# Where the stored charge goes quiet

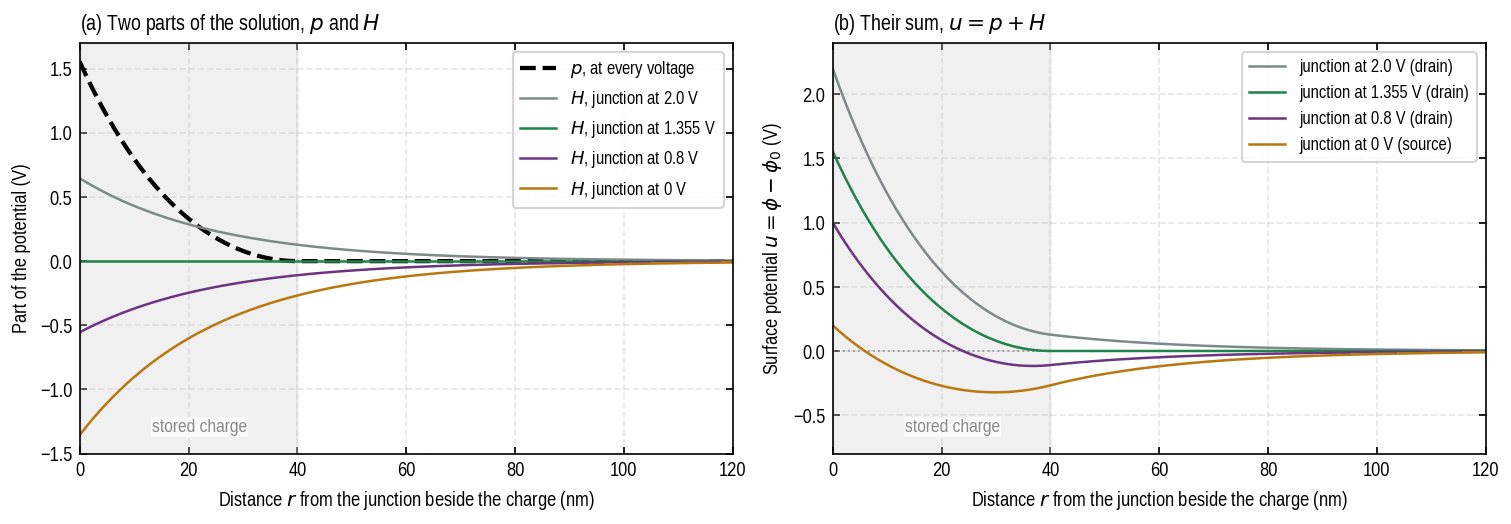

Lateral model of a two-bit memory transistor, gate just below threshold. Electrons stored in the insulator cover the first 40 nm beside one junction. The surface potential $u$ is measured from its value far along the channel, and electrons see a low $u$ as a barrier.

What caught my eye is the green curve in (b). To the right of the shading it is flat on zero. A junction at more than a volt and a patch of negative charge sit side by side, and the channel beyond them registers neither.

Possible explanation: panel (a). The dashed part $p$ carries the charge's source term and reaches the edge of the shading with zero height and zero slope, so it can simply stop there. Everything further out belongs to $H$, a plain decaying exponential whose size is set at the junction. If so, the tails in (b) should all have one shape, with an amplitude that changes linearly with junction voltage and passes through zero once.

Quick test at $r = 40$ nm in (b). I read about $-0.27$ V on orange (junction at 0 V) and $+0.13$ V on grey (2.0 V). A straight line between them crosses zero at

$$2.0 \times \frac{0.27}{0.27+0.13} \approx 1.35\ \text{V},$$

which is the green curve's voltage. The same line puts purple two-fifths of the way up from orange to grey at that edge, and there it is.

So, seen from outside, the charge is equivalent to a lower junction voltage. Lower by how much? Orange starts at $u \approx 0.2$ V with the junction grounded, so the amount cancelled on green is $1.35 + 0.2 \approx 1.55$ V. That should be the height at which the dashed curve meets the left axis in (a). It is.

The price is steep because the junction acts from a distance. Between orange and grey it rises by 2.0 V, but the potential at the edge rises by only 0.40 V. Each volt applied arrives as a fifth of a volt.

This also settles when there is a barrier. With a negative tail, $u$ has to dip below zero and climb back. With a zero or positive tail, $p$ and $H$ both never rise with distance, so no dip can form. On orange the charged junction is the source, and electrons leaving it must cross the dip. Making that junction the drain and raising its voltage moves the curve through purple to green, where the dip is gone.

Exact cancellation belongs to this model, where every disturbance outside the charge decays with the same length. A real device has several decay lengths, and the voltage differs too: a two-dimensional calculation of the same cell has the drain-side barrier almost gone by 0.8 V. What I'm keeping is the picture: the charge is still there, but the drain lifts the potential enough to remove the dip.